# Capacitive and charge-redistribution slopes of a substrate ramp

## Statement

A two-dimensional electron gas of sheet density $n$, initially $n_0$, lies on three planar layers of equal permittivity $\varepsilon$. From the top, these are an undoped GaN channel layer of thickness $d_1$, a carbon-doped layer $d_2$ and a lower buffer $d_3$, which rests on a conducting substrate. The premises are:

- The channel is a grounded conducting sheet, and the field above it stays constant. Polarisation charges and other built-in charges are fixed.
- Layers 1 and 3 pass no current. Layer 2 has a uniform ohmic conductivity $\sigma$ and is initially free of field. The charge it moves collects in sheets of zero thickness at its two boundaries.
- The substrate potential is $-V$, with $V=rt$ and a constant rate $r>0$. The ramp ends at the pinch-off voltage $V_p$, where $n=0$.

Let $q$ be the elementary charge, and write $d=d_1+d_2+d_3$, $\ell=d_1+d_3$ and $f=d_2/d$. The slope is $S=-dn/dV$, which is positive because a negative substrate depletes the channel.

While all three layers insulate, $S$ has the **capacitive** value $S_C$. When conduction keeps layer 2 free of field, it has the larger **charge-redistribution** value $S_R$:

$$S_C=\frac{\varepsilon}{q(d_1+d_2+d_3)},\qquad S_R=\frac{\varepsilon}{q(d_1+d_3)}.\tag{1}$$

During the ramp the slope passes from the first towards the second:

$$S(V)=S_C\,e^{-V/V_\tau}+S_R\left(1-e^{-V/V_\tau}\right),\qquad V_\tau=r\tau,\qquad \tau=\frac{\varepsilon}{\sigma}\,\frac{d}{\ell}.\tag{2}$$

With $V_C=n_0/S_C$ and $V_R=n_0/S_R$, the pinch-off voltage obeys

$$V_p=V_R+fV_\tau\left(1-e^{-V_p/V_\tau}\right),\tag{3}$$

$$V_R<V_p<V^*,\qquad V^*=\min\left(V_C,\;V_R+fV_\tau\right).\tag{4}$$

The quantity $fV_\tau=(r\varepsilon/\sigma)\,d_2/\ell$ is called the lag voltage below.

## Question

The reference buffer has $d_1$ = 1 µm, $d_2$ = 1 µm and $d_3$ = 2 µm. It is ramped at 10 V/s at $T_0$ = 300 K. The assumed model parameters are a relative permittivity of 10, a density $n_0$ = 8 × 10¹² cm⁻², and a conductivity

$$\sigma(T)=\sigma_0\exp\left[-\frac{E_A}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]$$

with $\sigma_0$ = 10⁻¹¹ S/m and $E_A$ = 0.9 eV, where $k_B$ is Boltzmann's constant. Both $\varepsilon$ and $n_0$ are held fixed throughout. All numerical results belong to this model.

The reference slopes are $S_C$ = 1.38 × 10¹⁰ cm⁻² V⁻¹ and $S_R$ = 1.84 × 10¹⁰ cm⁻² V⁻¹, in the ratio $S_R/S_C=4/3$. The time constant is 11.8 s and the lag voltage is 29.5 V. Pinch-off lies between $V_R$ = 434 V and $V_C$ = 579 V.

How do the two slopes, the crossover voltage $V_\tau$ and the pinch-off voltage respond to each of these changes, made one at a time?

- **(a)** The carbon-doped layer is doubled in thickness.
- **(b)** The channel layer is doubled in thickness.
- **(c)** The boundary between layers 1 and 2 is moved up by 0.5 µm at fixed total thickness.
- **(d)** The ramp is made ten times faster.
- **(e)** The temperature is raised to 320 K.

## Answer by reasoning

The total thickness sets $S_C$, the blocking thickness $\ell$ sets $S_R$, and $V_\tau$ is proportional to $(r/\sigma)(d/\ell)$. By (2), raising either limiting slope raises $S(V)$, while raising $V_\tau$ lowers it. Since $\int_0^{V_p}S\,dV=n_0$ is fixed, a change that raises $S$ at every $V>0$ empties the channel at a lower voltage. The shift of the bound $V^*$ serves as an estimate of the shift of $V_p$.

**(a) Thicker carbon-doped layer.** The total thickness grows by a quarter, so $S_C$ falls to 4/5 of its value and $V_\tau$ rises by the factor 5/4. The slope $S_R$ is unchanged, since a field-free layer takes no voltage whatever its thickness. Both changes lower $S$, so $V_p$ **rises**. With $V_R$ fixed and the lag voltage doubled, the estimated shift is +30 V.

**(b) Thicker channel layer.** Again $S_C$ falls to 4/5, but now $S_R$ falls to 3/4, and $V_\tau$ falls to 15/16. These effects compete, and (4) decides the sign. The new blocking thickness equals the old total thickness, so the new lower bound $V_R$ equals the old $V_C$. Hence $V_p$ **rises**. With $V_R$ larger by a third and the lag voltage smaller by a quarter, the estimated shift is +137 V.

**(c) Boundary moved up.** The slope $S_C$ is unchanged, while $S_R$ and $V_\tau$ both rise by the factor 6/5. To settle the competition, write (2) as

$$S=S_C\left[1+f\int_0^{x}e^{-(1-f)y}\,dy\right],\qquad x=\frac{\sigma V}{r\varepsilon}.$$

At fixed $d$ and $x$, both the prefactor $f$ and the integrand grow with $d_2$. Thus $S$ rises at every $V>0$, and $V_p$ **falls**. With $V_R$ smaller by a sixth and the lag voltage multiplied by 9/5, the estimated shift is -49 V.

**(d) Faster ramp.** Neither limiting slope contains $r$. The crossover voltage grows tenfold, so the slope stays near $S_C$ over a wider voltage range and $V_p$ **rises**. The sum $V_R+fV_\tau$ now exceeds $V_C$, which becomes the bound. The estimated shift is +115 V.

**(e) Higher temperature.** Neither limiting slope contains $\sigma$. The conductivity rises by a factor of 8.81, and $V_\tau$ and the lag voltage shrink by the same factor. Hence $V_p$ **falls** towards $V_R$, with an estimated shift of -26 V. Because $r$ and $\sigma$ enter as $r/\sigma$, this heating has the same effect on $n(V)$ as slowing the ramp by that factor.

## Answer by calculation

In terms of the principal branch $W_0$ of the Lambert function, the solution of (3) is

$$V_p=V_\tau\left[b+W_0\!\left(-fe^{-b}\right)\right],\qquad b=\frac{V_R}{V_\tau}+f.\tag{5}$$

The table follows from (1), (2) and (5). Slopes are given relative to their reference values.

| Case | Relative $S_C$ | Relative $S_R$ | $V_\tau$ (V) | $V_p$ (V) | Shift of $V_p$ (V) |
|---|---|---|---|---|---|
| Reference | 1 | 1 | 118.1 | 463.2 | 0 |
| (a) | 0.800 | 1 | 147.6 | 491.2 | +28.0 |
| (b) | 0.800 | 0.750 | 110.7 | 601.1 | +137.9 |
| (c) | 1 | 1.20 | 141.7 | 412.1 | -51.1 |
| (d) | 1 | 1 | 1180.6 | 543.1 | +79.9 |
| (e) | 1 | 1 | 13.4 | 437.6 | -25.6 |

All five signs agree with the reasoning. In (a), (b), (c) and (e) the estimated shifts lie within a tenth of the calculated ones. In (d) the estimate is too large: the bound $V_C$ leaves out redistribution altogether, whereas the slope has reached 1.12 times $S_C$ at pinch-off.

Cases (a) and (b) add the same thickness and have the same capacitive slope, yet the shift in (b) is 4.9 times that in (a). The second slope distinguishes the two buffers, since (1) gives

$$d_2=\frac{\varepsilon}{q}\left(\frac1{S_C}-\frac1{S_R}\right).$$

The thicknesses $d_1$ and $d_3$ enter through their sum, so the thickness added in (b) would have the same effect in the lower buffer.

The channel empties before the reference pinch-off voltage of 463.2 V in cases (c) and (e), and after it in (a), (d) and (b). The curves show the remaining density $n/n_0$, found by integrating (2), for the reference buffer at 10 V/s and 300 K and for each change made alone. Those for (a) and (b) start with the same capacitive slope and then separate, because charge redistribution steepens (a) more than (b).

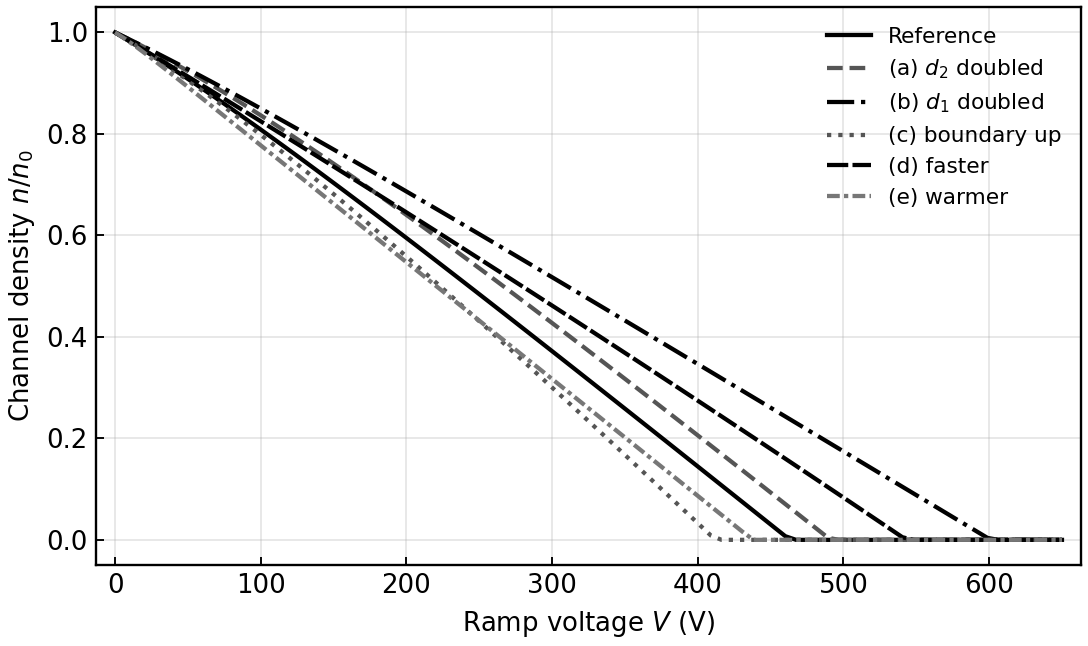

## Proof

Let $E_1,E_2,E_3$ be the changes of field in the layers, counted positive towards the substrate, and let $N=n_0-n$. Gauss's law at the channel gives $qN=\varepsilon E_1$.

No charge enters or leaves layer 2. Its upper and lower boundaries therefore acquire opposite sheet charges $-P$ and $+P$. Gauss's law at these boundaries and the sum of the voltage drops give

$$\varepsilon(E_1-E_2)=P=\varepsilon(E_3-E_2),\qquad d_1E_1+d_2E_2+d_3E_3=V.$$

It follows that $E_3=E_1$ and

$$qN=\frac{\varepsilon V+d_2P}{d},\qquad E_2=\frac{V-\ell P/\varepsilon}{d}.\tag{6}$$

If layer 2 insulates, $P=0$ and $qN=\varepsilon V/d$. If it is free of field, $P=\varepsilon V/\ell$ and $qN=\varepsilon V/\ell$. This proves (1). The extra depletion comes from the dipole in layer 2, whose negative sheet faces the channel.

Ohm's law, $dP/dt=\sigma E_2$, turns (6) into

$$\tau\frac{dP}{dt}+P=\frac{\varepsilon V}{\ell},$$

with $\tau$ as in (2). For $V=rt$ and $P(0)=0$ the solution is $P=(\varepsilon/\ell)\left[V-V_\tau(1-e^{-V/V_\tau})\right]$. Insertion into (6) yields

$$N=S_R\left[V-fV_\tau\left(1-e^{-V/V_\tau}\right)\right].$$

Differentiating and using $S_C=(1-f)S_R$ gives (2), and setting $N=n_0$ gives (3).

For $V>0$ and finite $\sigma>0$, (2) shows that $S_C<S<S_R$. The root $V_p$ is therefore unique and lies between $V_R$ and $V_C$. The bracket in (3) is smaller than 1, which completes (4).

Finally, put $w=V_p/V_\tau-b$. Equation (3) becomes $w=-fe^{-V_p/V_\tau}$, that is, $we^{w}=-fe^{-b}$. Since $-1<-f<w<0$, the root lies on the principal branch, which proves (5).